# Tetragonal and trigonal minima of a triplet vacancy state

**Student:** A vacancy with a threefold degenerate $T_2$ state can lower its energy by distorting along $e$ modes or along $t_2$ modes. I would expect it to use both and end up with a mixed, orthorhombic shape.

**Lecturer:** We can settle that from these premises:

1. The undistorted site has symmetry $T_d$. Its electronic state is an orbital triplet with real partners $|x\rangle,|y\rangle,|z\rangle$. Other electronic states, spin-orbit coupling and magnetic fields are left out.
2. The triplet couples to one pair of $e$ coordinates $(Q_\theta,Q_\varepsilon)$ and one set of $t_2$ coordinates $(Q_\xi,Q_\eta,Q_\zeta)$. The coupling is linear, with both constants nonzero.
3. The elastic energy is harmonic, with force constants $K_E>0$ and $K_T>0$.
4. The nuclei are treated as classical, so "minimum" means a local minimum of the lowest adiabatic energy as a function of the five coordinates.

The coordinates $Q_\theta,Q_\varepsilon$ transform like $2z^2-x^2-y^2$ and $\sqrt3(x^2-y^2)$, and $Q_\xi,Q_\eta,Q_\zeta$ like $yz,zx,xy$.

**Student:** The coupling is a $3\times3$ matrix for each of five coordinates. Why should two constants suffice?

**Lecturer:** With real partners and no magnetic terms, each matrix is real and symmetric. Such matrices form a six-dimensional space, which splits under $T_d$ into $A_1+E+T_2$, each occurring once. The coupling energy must be invariant, so by Schur's lemma the $e$ coordinates multiply the $E$ matrices with one constant $V_E$, and the $t_2$ coordinates multiply the $T_2$ matrices with one constant $V_T$. I normalise the matrices as

$$
A_\theta=\mathrm{diag}\left(-\tfrac12,-\tfrac12,1\right),\qquad
A_\varepsilon=\mathrm{diag}\left(\tfrac{\sqrt3}{2},-\tfrac{\sqrt3}{2},0\right),
$$

$$
B_\xi=|y\rangle\langle z|+|z\rangle\langle y|,\quad
B_\eta=|z\rangle\langle x|+|x\rangle\langle z|,\quad
B_\zeta=|x\rangle\langle y|+|y\rangle\langle x| .
$$

The Hamiltonian at fixed nuclei is then

$$
H(Q)=\tfrac12K_E(Q_\theta^2+Q_\varepsilon^2)+\tfrac12K_T(Q_\xi^2+Q_\eta^2+Q_\zeta^2)
+V_E(Q_\theta A_\theta+Q_\varepsilon A_\varepsilon)+V_T(Q_\xi B_\xi+Q_\eta B_\eta+Q_\zeta B_\zeta).
$$

**Student:** So we diagonalise it for every $Q$ and search a five-dimensional surface?

**Lecturer:** We can exchange the order. Take a real unit vector $a=(a_x,a_y,a_z)$ and let $F(a,Q)$ be the expectation value of $H(Q)$ in that state. By the Rayleigh–Ritz principle the lowest sheet is

$$U(Q)=\min_a F(a,Q).$$

For fixed $a$, the coordinates enter $F$ through squares and linear terms. The expectation values of the matrices are

$$
e_\theta=a_z^2-\tfrac12(a_x^2+a_y^2),\quad e_\varepsilon=\tfrac{\sqrt3}{2}(a_x^2-a_y^2),\quad
t_\xi=2a_ya_z,\quad t_\eta=2a_za_x,\quad t_\zeta=2a_xa_y .
$$

Setting the derivative of $F$ with respect to each coordinate to zero gives the unique minimum $Q(a)$:

$$
Q_\theta=-\frac{V_E}{K_E}e_\theta,\quad Q_\varepsilon=-\frac{V_E}{K_E}e_\varepsilon,\quad
Q_j=-\frac{V_T}{K_T}t_j\quad(j=\xi,\eta,\zeta).
$$

Inserting these values leaves a function of the electronic state:

$$
W(a)=F(a,Q(a))=-\frac{V_E^2}{2K_E}(e_\theta^2+e_\varepsilon^2)-\frac{V_T^2}{2K_T}(t_\xi^2+t_\eta^2+t_\zeta^2).
$$

**Student:** I object. In the adiabatic problem the state follows the nuclei. You froze the state and let the nuclei follow it. Why would the local minima agree?

**Lecturer:** Suppose $Q_0$ is a local minimum of $U$, and let $a_0$ be any ground state at $Q_0$. For $Q$ near $Q_0$,

$$F(a_0,Q)\ge U(Q)\ge U(Q_0)=F(a_0,Q_0).$$

So $Q_0$ is a local minimum of $F(a_0,Q)$ in $Q$. That function is a convex quadratic with one minimum, hence $Q_0=Q(a_0)$. Now vary $a$ near $a_0$. Since $Q(a)$ is continuous, it stays near $Q_0$, and

$$W(a)=F(a,Q(a))\ge U(Q(a))\ge U(Q_0)=W(a_0).$$

Each local minimum of $U$ therefore comes from a local minimum of $W$. The argument does not require a nondegenerate ground state.

**Student:** That is one direction. A local minimum of $W$ might still fail to be one of $U$.

**Lecturer:** For global minima the converse holds too, because the two minimisations can be exchanged:

$$\min_Q U(Q)=\min_Q\min_aF(a,Q)=\min_a\min_QF(a,Q)=\min_aW(a).$$

If $a_0$ is a global minimum of $W$, then $U(Q(a_0))\le W(a_0)=\min_Q U(Q)$, so $Q(a_0)$ is a global minimum of $U$. If we find that all local minima of $W$ are global, the two lists agree.

**Student:** Then we need $W$ on the whole sphere.

**Lecturer:** It depends on one combination,

$$s=a_x^2a_y^2+a_y^2a_z^2+a_z^2a_x^2 .$$

Expanding the squares of the $e$ expectation values gives

$$e_\theta^2+e_\varepsilon^2=a_x^4+a_y^4+a_z^4-s.$$

Normalisation gives $1=(a_x^2+a_y^2+a_z^2)^2=a_x^4+a_y^4+a_z^4+2s$. Therefore

$$e_\theta^2+e_\varepsilon^2=1-3s,\qquad t_\xi^2+t_\eta^2+t_\zeta^2=4s .$$

The range of $s$ follows from the same normalisation. It is nonnegative, and it vanishes when one component of $a$ carries all the weight. The sum of fourth powers is at least $1/3$ by the Cauchy–Schwarz inequality, so $s\le1/3$, with equality when the three squares are equal.

**Student:** Then I compare $V_E^2/(2K_E)$ with $V_T^2/(2K_T)$, and the larger one wins.

**Lecturer:** Those are not both relaxation energies. A relaxation energy is the depth reached when one kind of mode acts alone. With the $e$ modes alone, $W=-(V_E^2/2K_E)(1-3s)$, which is lowest at $s=0$. With the $t_2$ modes alone, $W=-(2V_T^2/K_T)s$, which is lowest at $s=1/3$. So

$$E_E=\frac{V_E^2}{2K_E},\qquad E_T=\frac{2V_T^2}{3K_T}.$$

In these quantities

$$
W=-E_E(1-3s)-3sE_T=-E_E+3s\,(E_E-E_T).
$$

The sign of $E_E-E_T$ decides whether small or large $s$ is favoured.

**Student:** But $s$ could have several local extrema on the sphere, and my orthorhombic state could be one of them.

**Lecturer:** Let us find all its stationary points. On the sphere $s=\tfrac12(1-a_x^4-a_y^4-a_z^4)$. A Lagrange multiplier $\lambda$ for the normalisation gives

$$a_i^3=\lambda a_i\qquad(i=x,y,z).$$

Each component is either zero or has square $\lambda$, so the nonzero components have equal magnitude. Counting $a$ and $-a$ as the same state, we get three families:

| Nonzero components | Example of $a$ | Number of states | $s$ | $W$ |
|---|---|---|---|---|
| one | $(0,0,1)$ | 3 | $0$ | $-E_E$ |
| two | $(1,1,0)/\sqrt2$ | 6 | $1/4$ | $-(E_E+3E_T)/4$ |
| three | $(1,1,1)/\sqrt3$ | 4 | $1/3$ | $-E_T$ |

The first family contains the global minima of $s$ and the third its global maxima. For the second, try two paths through $(1,1,0)/\sqrt2$. On $a=(\cos\varphi,\sin\varphi,0)$,

$$s=\tfrac14\sin^2 2\varphi,$$

which has a maximum at $\varphi=\pi/4$. On $a=(\cos\chi,\cos\chi,\sqrt2\sin\chi)/\sqrt2$,

$$s=\tfrac14+\tfrac12\sin^2\chi-\tfrac34\sin^4\chi,$$

which has a minimum at $\chi=0$. The second family consists of saddle points of $s$, and hence of $W$ whenever $E_E\ne E_T$.

**Student:** So what are the distortions?

**Lecturer:** If $E_E>E_T$, then $W$ increases with $s$. Its local minima are the three states with $s=0$, and they are global. For $a=(0,0,1)$ the $t_2$ coordinates vanish, $Q_\varepsilon=0$ and $Q_\theta=-V_E/K_E$: a tetragonal distortion along $z$. The states $|x\rangle$ and $|y\rangle$ give the equivalent distortions along the other two axes.

If $E_T>E_E$, then $W$ decreases with $s$, and its local minima are the four states with $s=1/3$, again global. Their $e$ coordinates vanish, and their $t_2$ coordinates have equal magnitude. For $a=(1,1,1)/\sqrt3$ each is $-2V_T/(3K_T)$: a trigonal distortion along a body diagonal. The other sign choices in $a$ give the other three diagonals.

**Student:** You have shown that the orthorhombic state is a saddle of $W$. Is it even a stationary point of the true lowest sheet?

**Lecturer:** Insert $Q(a)$ for $a=(1,1,0)/\sqrt2$. Here $e_\theta=-1/2$, $e_\varepsilon=0$, $t_\zeta=1$ and the other two $t_j$ vanish. Using $V_E^2/K_E=2E_E$ and $V_T^2/K_T=\tfrac32E_T$, the coupling matrix becomes $E_EA_\theta-\tfrac32E_TB_\zeta$. Its eigenvalues are

$$-\tfrac12E_E-\tfrac32E_T,\qquad -\tfrac12E_E+\tfrac32E_T,\qquad E_E .$$

The first belongs to our $a$, and it is lowest and nondegenerate. By the Hellmann–Feynman theorem the gradient of $U$ equals the derivative of $F$ at fixed $a$, which is zero at $Q(a)$. So the point is stationary, and $U=W$ there. Now move along the one of the two paths on which $W$ falls. Since $U(Q(a))\le W(a)$, the true sheet falls below its starting value arbitrarily close to that point. It is not a minimum for either sign of $E_E-E_T$.

**Student:** And if $E_E=E_T$?

**Lecturer:** Then $W=-E_E$ for every $a$, and the isolated minima are replaced by a continuous set of equal energy.

**Student:** I would still like to see the stability directly on the sheet, without $W$.

**Lecturer:** Take the tetragonal point of $|z\rangle$. The coupling matrix there is $\mathrm{diag}(E_E,E_E,-2E_E)$. A small $Q_\xi$ mixes $|y\rangle$ and $|z\rangle$, and the lower eigenvalue of their block is

$$
-\tfrac12E_E-\sqrt{\tfrac94E_E^2+V_T^2Q_\xi^2}
=-2E_E-\frac{V_T^2Q_\xi^2}{3E_E}+O(Q_\xi^4).
$$

Adding the elastic term $\tfrac12K_TQ_\xi^2$ gives the curvature

$$
K_T-\frac{2V_T^2}{3E_E}=K_T\left(1-\frac{E_T}{E_E}\right).
$$

It is positive for $E_E>E_T$ and negative for $E_E<E_T$, the same criterion as before. By symmetry $Q_\eta$ has the same curvature.

**Student:** With three tetragonal minima, how much energy does it take to pass from one to another?

**Lecturer:** The path $a=(\cos\varphi,\sin\varphi,0)$ joins $|x\rangle$ to $|y\rangle$. Along $Q(a)$ the sheet satisfies $U\le W$, so it need not exceed the orthorhombic energy.

**Student:** Some other route might be lower.

**Lecturer:** Take any route in $Q$ made of finitely many straight segments. On each segment $H$ is analytic in one real parameter, so by Rellich's theorem its eigenvectors can be chosen analytic. Where the lowest branch changes, the two ground states are degenerate, and we join them by rotating $a$ within the degenerate space at fixed $Q$. This gives a continuous path of ground states, along which $U(Q)=F(a,Q)\ge W(a)$.

The largest of the three squares $a_i^2$ belongs to different axes at the two ends, so somewhere two squares tie for largest. Call their value $u$; the third is $1-2u\le u$, so $1/3\le u\le1/2$. There

$$s-\tfrac14=2u-3u^2-\tfrac14=\left(\tfrac12-u\right)\left(3u-\tfrac12\right)\ge0 .$$

For $E_E>E_T$ the route thus reaches at least the orthorhombic energy. Since $U$ is continuous, approximation by straight segments extends the bound to every continuous route. The barrier is

$$
\Delta=-\tfrac14(E_E+3E_T)+E_E=\tfrac34(E_E-E_T).
$$

**Student:** Put in numbers for the positive silicon vacancy.

**Lecturer:** We model it as one electron in a $t_2$ level, with all lower levels filled, and let the four neighbours carry the modes. The assumed parameters are $K_E=$ 5 eV/Å², $V_E=$ −1.5 eV/Å, $K_T=$ 8 eV/Å² and $V_T=$ 1 eV/Å. They make the tetragonal coupling dominant:

- $E_E=$ 225 meV and $E_T=$ 83.3 meV, so there are three tetragonal minima.
- Relative to the undistorted site, the tetragonal, orthorhombic and trigonal stationary points lie at −225 meV, −119 meV and −83.3 meV.
- The barrier between tetragonal minima is $\Delta=$ 106 meV.
- The curvature along $Q_\xi$ at the minimum of $|z\rangle$ is 5.04 eV/Å², which is positive.

The plot below shows the energies of the three kinds of stationary point as $V_T$ varies, with $K_E=$ 5 eV/Å², $V_E=$ −1.5 eV/Å and $K_T=$ 8 eV/Å² held fixed. The tetragonal energy is lowest until all three curves meet at $V_T=$ 1.64 eV/Å, and the trigonal energy is lowest beyond. On either side the orthorhombic energy lies between the other two.

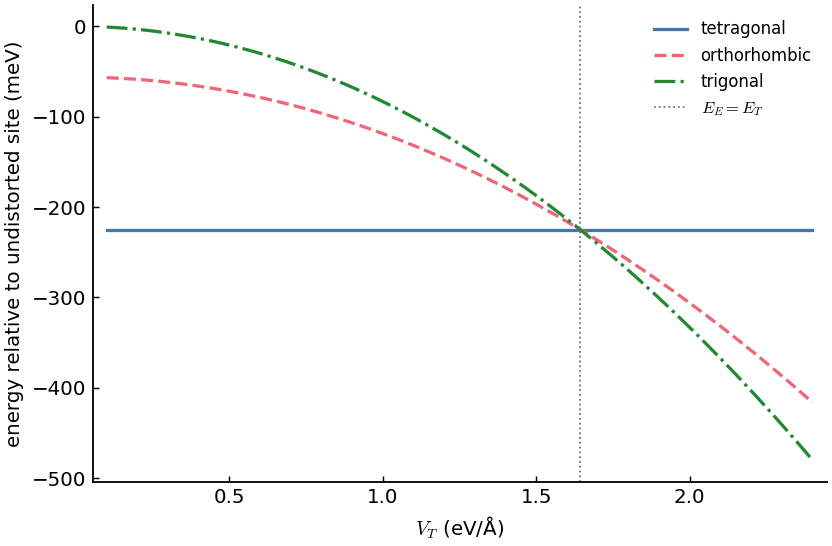

**Student:** And how far do the atoms move?

**Lecturer:** Place the neighbours at $r(1,1,1)$, $r(1,-1,-1)$, $r(-1,1,-1)$ and $r(-1,-1,1)$. A neighbour at $r(n_x,n_y,n_z)$ moves by $Q_\theta(-n_x,-n_y,2n_z)/(2\sqrt6)$, normalised so that the four squared displacements add up to $Q_\theta^2$. At the minimum of $|z\rangle$, $Q_\theta=-V_E/K_E=$ 0.300 Å, so each neighbour moves by $Q_\theta/2=$ 0.150 Å. The positive sign means elongation along $z$. The two neighbours at equal height $z$ approach each other by $Q_\theta/\sqrt3=$ 0.173 Å, in both such pairs.

**Student:** So my mixed shape is the pass between the minima.

**Lecturer:** Yes, in this model. The vacancy rests in one of three tetragonal shapes, and a path through an orthorhombic shape leads to another axis over the lowest possible barrier.